# Choosing a mesh for drift and diffusion

A device simulator has to express the electron current between two mesh nodes through the densities at those nodes. The simplest way, central differencing, uses the mean density for drift and the density difference for diffusion. In 1969 Scharfetter and Gummel published an exponential formula that is exact for a constant field and current between nodes. When is the simple one good enough?

The deciding quantity is $|d| = |\Delta\psi|/V_t$, the potential step per interval divided by the thermal voltage. The test case is a model region of length $L = 0.76$ µm at 450 K ($V_t = 38.8$ mV), with 0.3 V dropped evenly across it, no sources, and a higher electron density fixed at the right end. There the density rises within a layer of thickness $LV_t/(0.3\ \text{V}) \approx 0.1$ µm, and $|d|$ is the node spacing measured in that thickness.

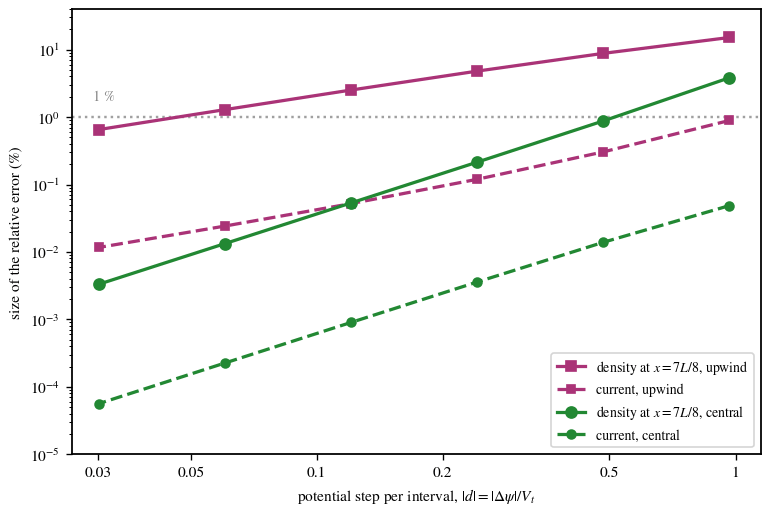

Follow the solid green line up to the dotted 1 % line. They meet near $|d| = 0.5$, a step of about 19 mV, so 16 equal intervals suffice for the density at $x = 7L/8$.

Now find where the solid magenta line meets the same dotted line. This is upwinding, which takes the drift density from the node the electrons come from. Dividing $0.3\ \text{V}/V_t = 7.7$ by the $|d|$ you read there gives the number of intervals: more than 150.

The dashed lines are far more forgiving: both stay below 1 % over the whole range drawn. Drift carries electrons in from the left, so the left density nearly fixes the current. The right end alters it by only about 0.1 %, since its influence is suppressed by roughly $e^{-7.7}$. A well-converged current therefore doesn't certify the density.

For 1 % accuracy in this uniform-field case, central differencing serves up to $|d| \approx 0.5$ for the plotted density, and up to at least $|d| \approx 1$ if only the current is wanted.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
